# Ballistic limit of a regrown contact: a wrong Fermi wave vector and its repair

A two-dimensional electron gas carries current in a finite number of transverse modes per unit width, so its two-terminal resistance has a floor even when nothing scatters. **The first calculation of that floor on this page is wrong.** It mishandles spin in the Fermi wave vector. The correct results are Eqs. (5) and (7).

## Model and conventions

- An N-polar GaN channel with sheet density $n_s$ = 1.2 × 10¹³ cm⁻² lies between two regrown n⁺ regions.
- We model the gas as independent electrons in one subband and one valley, with two spin states and dispersion $E=\hbar^2k^2/2m$. The Fermi energy and wave vector are $E_F$ and $k_F$.
- The channel is a strip along $x$ with hard walls and width $W$. We take the wide limit, $k_FW\gg1$.
- The regrown regions are equilibrium reservoirs with electrochemical potentials $\mu_L$ and $\mu_R=\mu_L-qV$, where $q>0$ is the elementary charge. Their own series resistance is not counted.
- Scattering is elastic, and we take the limits of low temperature and small bias, $k_BT\ll E_F$ and $qV\ll E_F$.

$R$ is the two-terminal resistance, $R_B$ its ballistic floor and $R_c$ the share of one contact. A tilde marks a quantity from the wrong attempt.

## The attempt (wrong)

**Line 1.** A fully transmitted mode conducts $2q^2/h$, both spins included. With $M$ modes, $R_B=h/(2q^2M)$.

**Line 2.** The transverse wave numbers are $j\pi/W$ with $j=1,2,\dots$, and a mode is open if $j\pi/W<k_F$. A wide strip therefore has $M=k_FW/\pi$.

**Line 3.** "Spin is already in Line 1, so we leave the factor 2 out of the Fermi wave vector": $\tilde k_F=\sqrt{\pi n_s}$.

**Line 4.** Combining the three lines,

$$\tilde R_BW=\frac{h}{2q^2}\sqrt{\frac{\pi}{n_s}}\qquad\text{(wrong)}.$$

For our channel this gives 66.0 Ω·µm between the terminals, or 33.0 Ω·µm for each of two equal contacts.

## The symptom: half the electrons are missing

The modes that carry the current must also hold the charge we started with. Mode $j$ is filled for $|k_x|<\sqrt{k_F^2-(j\pi/W)^2}$. Each spin has $1/2\pi$ states per unit length and unit $k_x$, so the mode holds $(2/\pi)\sqrt{k_F^2-(j\pi/W)^2}$ electrons per unit length. We sum over the open modes, divide by $W$ and take the wide limit:

$$n=\frac{2}{\pi W}\sum_{j=1}^{M}\sqrt{k_F^2-\left(\frac{j\pi}{W}\right)^2}\;\longrightarrow\;\frac{2}{\pi^2}\int_0^{k_F}\sqrt{k_F^2-k_y^2}\,dk_y=\frac{k_F^2}{2\pi}.\tag{1}$$

Inserting $\tilde k_F$ returns $n=n_s/2$, which is 6.0 × 10¹² cm⁻². The attempt has computed the floor of a gas with half the stated density.

The wide limit is not the cause. For a strip of width 1 µm, the discrete sum over the 195 modes opened by $\tilde k_F$ gives 5.98 × 10¹² cm⁻², within one percent of $n_s/2$.

## The faulty line

Line 3 is at fault. If each wave vector holds $g$ electrons, the filled Fermi disc gives

$$n_s=g\,\frac{\pi k_F^2}{(2\pi)^2},\qquad k_F=\sqrt{\frac{4\pi n_s}{g}}.\tag{2}$$

The degeneracy stands in the denominator, because more electrons per state need a smaller disc. The 2 in $\sqrt{2\pi n_s}$ is $4/g$ with $g=2$. Striking it out does not remove spin from the count: it sets $g=4$.

Spin enters twice, and neither entry replaces the other. It fixes how far the disc is filled, and it fixes how much current each mode carries. Call the degeneracies used in these two places $g_k$ and $g_G$. With a conductance $g_Gq^2/h$ per mode, Line 2 and Eq. (2) give

$$R_BW=\frac{h}{g_Gq^2}\sqrt{\frac{\pi g_k}{4n_s}}.\tag{3}$$

| Count | $g_k$ | $g_G$ | Result divided by the correct one |
|---|---|---|---|
| Spin in both places | 2 | 2 | 1 |
| The attempt | 4 | 2 | $\sqrt2$ |
| Spin omitted in both places | 1 | 1 | $\sqrt2$ |
| Spin omitted from the disc alone | 1 | 2 | $1/\sqrt2$ |

The attempt thus lands on the same resistance as a gas of density $n_s$ with no spin degeneracy.

## The mended derivation

**Current in one mode.** Let $\mathcal T_j$ be the transmission probability of mode $j$ from one reservoir to the other at the Fermi energy. The net current comes from the states between $\mu_R$ and $\mu_L$. With velocity $v=\hbar^{-1}dE/dk_x$ and two spins, its magnitude is

$$I_j=2q\,\mathcal T_j\int\frac{dk_x}{2\pi}\,v=\frac{2q}{h}\,\mathcal T_j\,(\mu_L-\mu_R)=\frac{2q^2}{h}\,\mathcal T_jV.$$

Summing over modes gives the Landauer formula, and $\mathcal T_j\le1$ turns it into a bound:

$$\frac1R=\frac{2q^2}{h}\sum_{j=1}^{M}\mathcal T_j\le\frac{2q^2}{h}M.\tag{4}$$

**Number of modes.** Equation (2) with $g=2$ gives $k_F=\sqrt{2\pi n_s}$, which returns $n=n_s$ in Eq. (1). Then $M/W=k_F/\pi=\sqrt{2n_s/\pi}$, and

$$\boxed{RW\ge R_BW=\frac{h}{2q^2}\sqrt{\frac{\pi}{2n_s}}}\tag{5}$$

**A check without modes.** The density of states per area, with both spins, is $D=m/\pi\hbar^2$. Hence $E_F=n_s/D$, and the Fermi velocity is $v_F=\sqrt{2E_F/m}$. Averaging $v_F\cos\theta$ over the Fermi circle, with the backward half counted as zero, gives $v_F/\pi$. The ballistic conductance per width is therefore

$$\frac{q^2Dv_F}{\pi}=\frac{2q^2}{h}\sqrt{\frac{2n_s}{\pi}}.$$

The mass cancels, and the result agrees with Eq. (5).

**The share of one contact.** Let the channel be ballistic, and let each contact transmit with the same probability $\mathcal T_c>0$ in every mode and in both directions. Assume that successive reflections add without interference. Describe the filling of the right-moving and left-moving states in the channel by potentials $\mu_+$ and $\mu_-$. Each population consists of a transmitted and a reflected part:

$$\mu_+=\mathcal T_c\mu_L+(1-\mathcal T_c)\mu_-,\qquad \mu_-=\mathcal T_c\mu_R+(1-\mathcal T_c)\mu_+.$$

Adding and subtracting these relations gives

$$\mu_++\mu_-=\mu_L+\mu_R,\qquad \mu_+-\mu_-=\frac{\mathcal T_c}{2-\mathcal T_c}\,qV.\tag{6}$$

We define the channel potential as $(\mu_++\mu_-)/2$. By Eq. (6) it lies midway between the reservoirs, so each contact drops $V/2$. The current is $I=(\mu_+-\mu_-)/(qR_B)$, and $R_c=V/2I$ becomes

$$R_c=R_B\left(\frac{1}{\mathcal T_c}-\frac12\right)\ge\frac{R_B}{2}.\tag{7}$$

At $\mathcal T_c=1$, each of the two equal contacts takes half of the floor in Eq. (5).

## Size of the error in the N-polar channel

| Quantity | Attempt (wrong) | Mended |
|---|---|---|
| Fermi wave vector (nm⁻¹) | 0.614 | 0.868 |
| Modes per µm of width | 195 | 276 |
| Density returned by Eq. (1) (cm⁻²) | 6.0 × 10¹² | 1.2 × 10¹³ |
| Two-terminal floor (Ω·µm) | 66.0 | 46.7 |
| Floor per contact (Ω·µm) | 33.0 | 23.3 |

The attempt overstates the floor by a factor $\sqrt2$, or 41 percent. Here that is 9.7 Ω·µm per contact. The factor is independent of $n_s$, so neither a check of units nor a check of the $n_s^{-1/2}$ scaling reveals it.

The error also corrupts a transmission extracted with Eq. (7), which inverts to $\mathcal T_c=(R_c/R_B+1/2)^{-1}$. Take a made-up reading of $R_cW$ = 28 Ω·µm for one contact, with series resistances removed. It lies below the false floor and above the true one. The attempt assigns it $\mathcal T_c$ = 1.08, an impossible probability, whereas the mended floor gives $\mathcal T_c$ = 0.909.

By Eq. (7), a contact in this model falls below the false floor when $1/\mathcal T_c-1/2<\sqrt2/2$, that is, when its transmission exceeds $2(\sqrt2-1)$ = 0.828.

The transmission $\mathcal T_c$ is varied in the plot of Eq. (7), drawn with the mended and with the wrong $R_B$ at fixed $n_s$ = 1.2 × 10¹³ cm⁻² and continued into the impossible range $\mathcal T_c>1$. The mended curve passes below the false floor at $\mathcal T_c$ = 0.828 and meets the reading of 28 Ω·µm at 0.909. The curve of the attempt lies higher by a factor $\sqrt2$ throughout and reaches that reading only at 1.08, beyond full transmission.

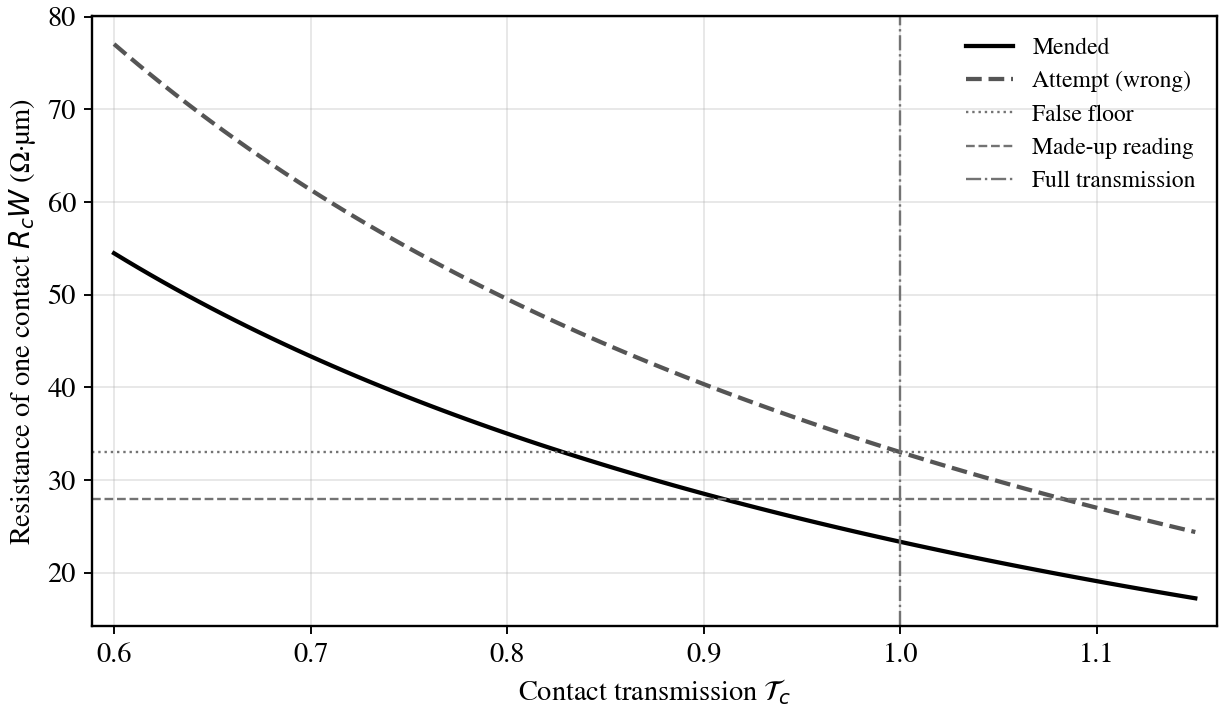

